# Does the number of cells set the sampling error?

**Claim:** Sampled at a single wave vector, supercells with equally many primitive cells describe a perfect crystal's band energy about equally well, and adding cells improves the result.

The test is a tight-binding model on an fcc lattice (cubic edge 8 bohr, two orbitals per primitive cell, no particular material). Two supercells, a cube and a 1×1×4 stack, each hold four primitive cells. Sampling either at its zone centre, $\mathbf K=0$, amounts to sampling the primitive band at four wave vectors.

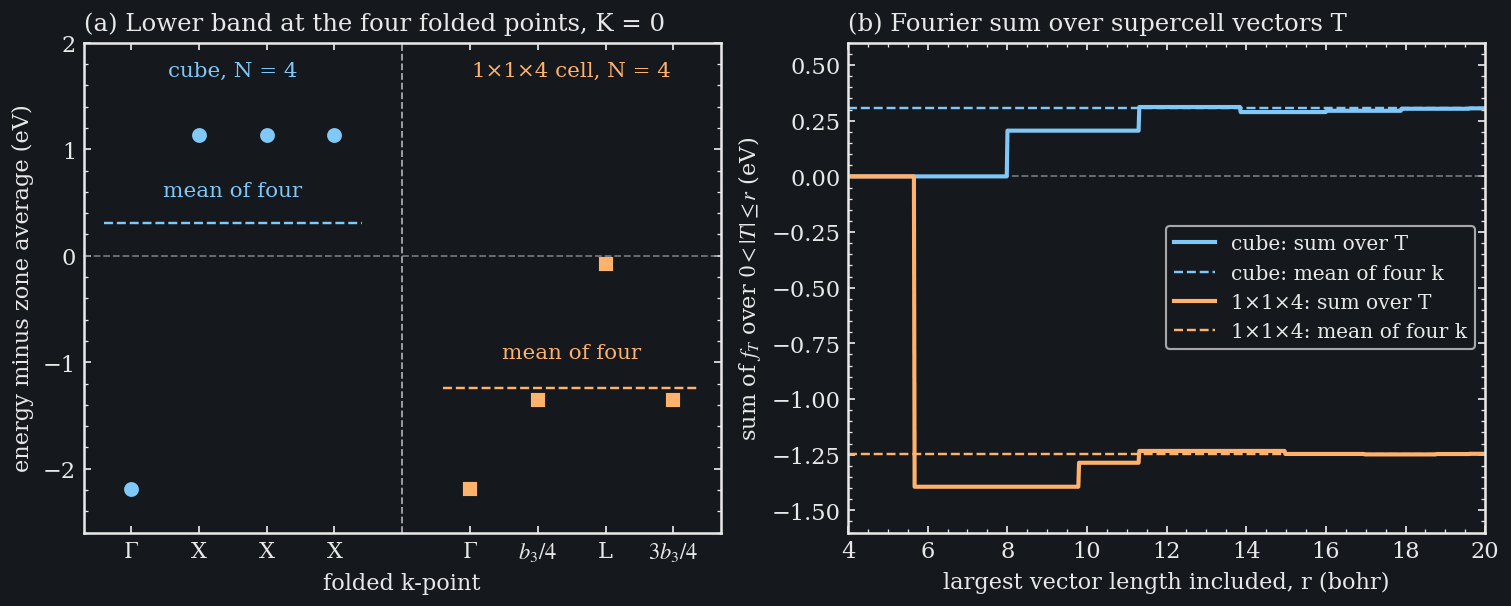

Compare the two dashed means in (a). Their distances from zero are the sampling errors per primitive cell, for one electron in the lower band. They differ in sign and severalfold in size, so the cell count alone does not set the error.

Panel (b) reaches the same two errors from real space. Write the band as a Fourier series with one coefficient $f_T$ for each lattice vector $T$. Averaging over the four wave vectors cancels every term except those whose $T$ is also a translation of the supercell. The error is the sum of these survivors, leaving out $T=0$, which is the true average.

The first orange step comes from six nearest-neighbour vectors, which the stack keeps as translations because it is only one cell wide in two directions. Its drop of about 1.4 eV gives $-1.4/6\approx-0.23$ eV per vector. The cube has no translation this short. Its first step, also from six vectors, gives only $0.2/6\approx0.03$ eV each.

The second half of the claim fails too. Translations along the stack's long direction must span four lattice planes, at least $4\times8/\sqrt3\approx18.5$ bohr. Look at where the orange curve has settled by then: the error comes almost entirely from vectors within the plane. A 1×1×8 stack would keep all of those, so doubling the cells this way would leave the error almost unchanged.